## Maximum bifluoride in a fluoride residue remover

**Problem.** An acetate-buffered aqueous stripper for etch residues contains total fluoride $T$ = 0.5 mol/L.

Model:

- Fluoride is present as HF, F⁻ and HF₂⁻ alone.
- The solution is ideal, with standard concentration $c^\circ$ = 1 mol/L and $\mathrm{pH}=-\log_{10}([\mathrm{H^+}]/c^\circ)$.
- HF + F⁻ ⇌ HF₂⁻ has the assumed constant $K=[\mathrm{HF_2^-}]/([\mathrm{HF}][\mathrm{F^-}])$ = 4 L/mol.
- The assumed acidities are p$K_a$ = 3.2 for HF and p$K_a$ = 4.8 for acetic acid (HAc).

Find:

1. the largest possible [HF₂⁻] and the share of fluoride bound in it;
2. the pH and the ratio [Ac⁻]/[HAc] at this maximum;
3. [HF₂⁻] at the same $T$ when [Ac⁻] = [HAc].

**Solution**

**1. Maximum.** Write $a=[\mathrm{HF}]$, $b=[\mathrm{F^-}]$. Each HF₂⁻ holds two fluorines, so

$$T=a+b+2Kab .$$

Let $s=\sqrt{ab}$. From $(\sqrt a-\sqrt b)^2\ge 0$ follows $a+b\ge 2s$, hence

$$T\ge 2s+2Ks^2 ,$$

with equality if and only if $a=b$. The right side rises with $s$, so $s$, and with it $[\mathrm{HF_2^-}]=Ks^2$, is largest at $a=b=y$, where

$$2Ky^2+2y-T=0 .$$

The positive root is

$$y=\frac{\sqrt{1+2KT}-1}{2K},\qquad [\mathrm{HF_2^-}]_{\max}=Ky^2=\frac T2-y .$$

Numbers:

- $KT$ = (4 L/mol)(0.5 mol/L) = 2, without unit.
- $y$ = 0.1545 mol/L = [HF] = [F⁻].
- $[\mathrm{HF_2^-}]_{\max}$ = (4 L/mol)(0.1545 mol/L)² = **0.0955 mol/L**.
- Share of fluoride in HF₂⁻: $2Ky^2/T$ = **38.2 %**.

**2. pH and buffer ratio.** For HF,

$$\frac{[\mathrm{F^-}]}{[\mathrm{HF}]}=10^{\,\mathrm{pH}-\mathrm{p}K_a(\mathrm{HF})} .$$

At the maximum this ratio is 1, so pH = p$K_a$(HF) = **3.2**, whatever the values of $K$ and $T$. The acetate pair at this pH obeys

$$\frac{[\mathrm{Ac^-}]}{[\mathrm{HAc}]}=10^{\,\mathrm{pH}-\mathrm{p}K_a(\mathrm{HAc})},$$

which gives **0.0251**.

**3. Equimolar acetate buffer.** Now pH = p$K_a$(HAc) = 4.8. With $r=[\mathrm{F^-}]/[\mathrm{HF}]$, the balance with $b=ra$ reads

$$2Kra^2+(1+r)a-T=0,$$

$$a=\frac{\sqrt{(1+r)^2+8KrT}-(1+r)}{4Kr},\qquad [\mathrm{HF_2^-}]=Kra^2 .$$

Numbers:

- $r=10^{\mathrm{p}K_a(\mathrm{HAc})-\mathrm{p}K_a(\mathrm{HF})}$ = 39.8.
- [HF] = $a$ = 0.0113 mol/L.
- [F⁻] = $ra$ = 0.448 mol/L.
- [HF₂⁻] = $Kra^2$ = **0.0202 mol/L**, which is 21.2 % of the maximum.

At equal total fluoride, the equimolar acetate buffer of this model therefore holds less bifluoride than the solution at pH = p$K_a$(HF).

This comparison of the equimolar buffer with the maximum can be followed along the pH axis, where the three fluoride concentrations are plotted for fixed $T$ = 0.5 mol/L, $K$ = 4 L/mol and p$K_a$(HF) = 3.2. The HF₂⁻ curve peaks at the pH where the HF and F⁻ curves cross. At p$K_a$(HAc) most of the fluoride is F⁻, and little HF is left to bind it.

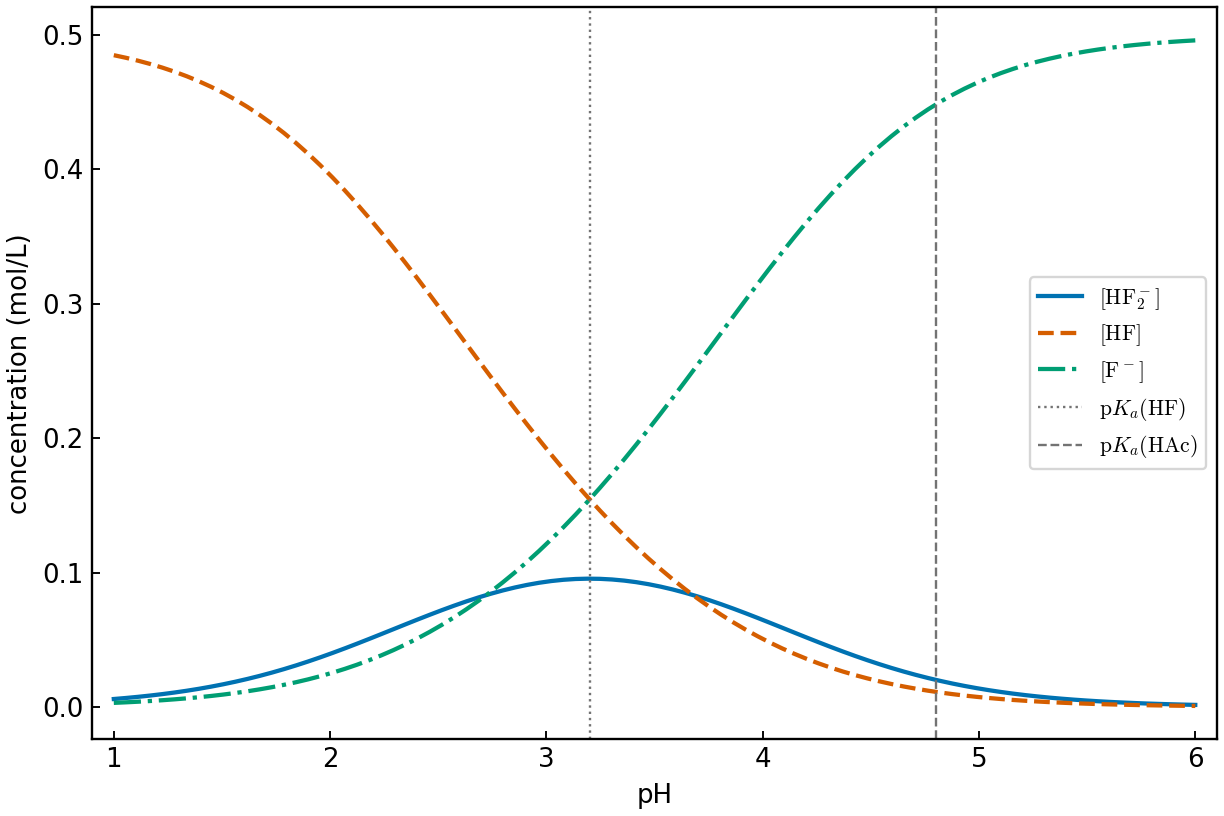

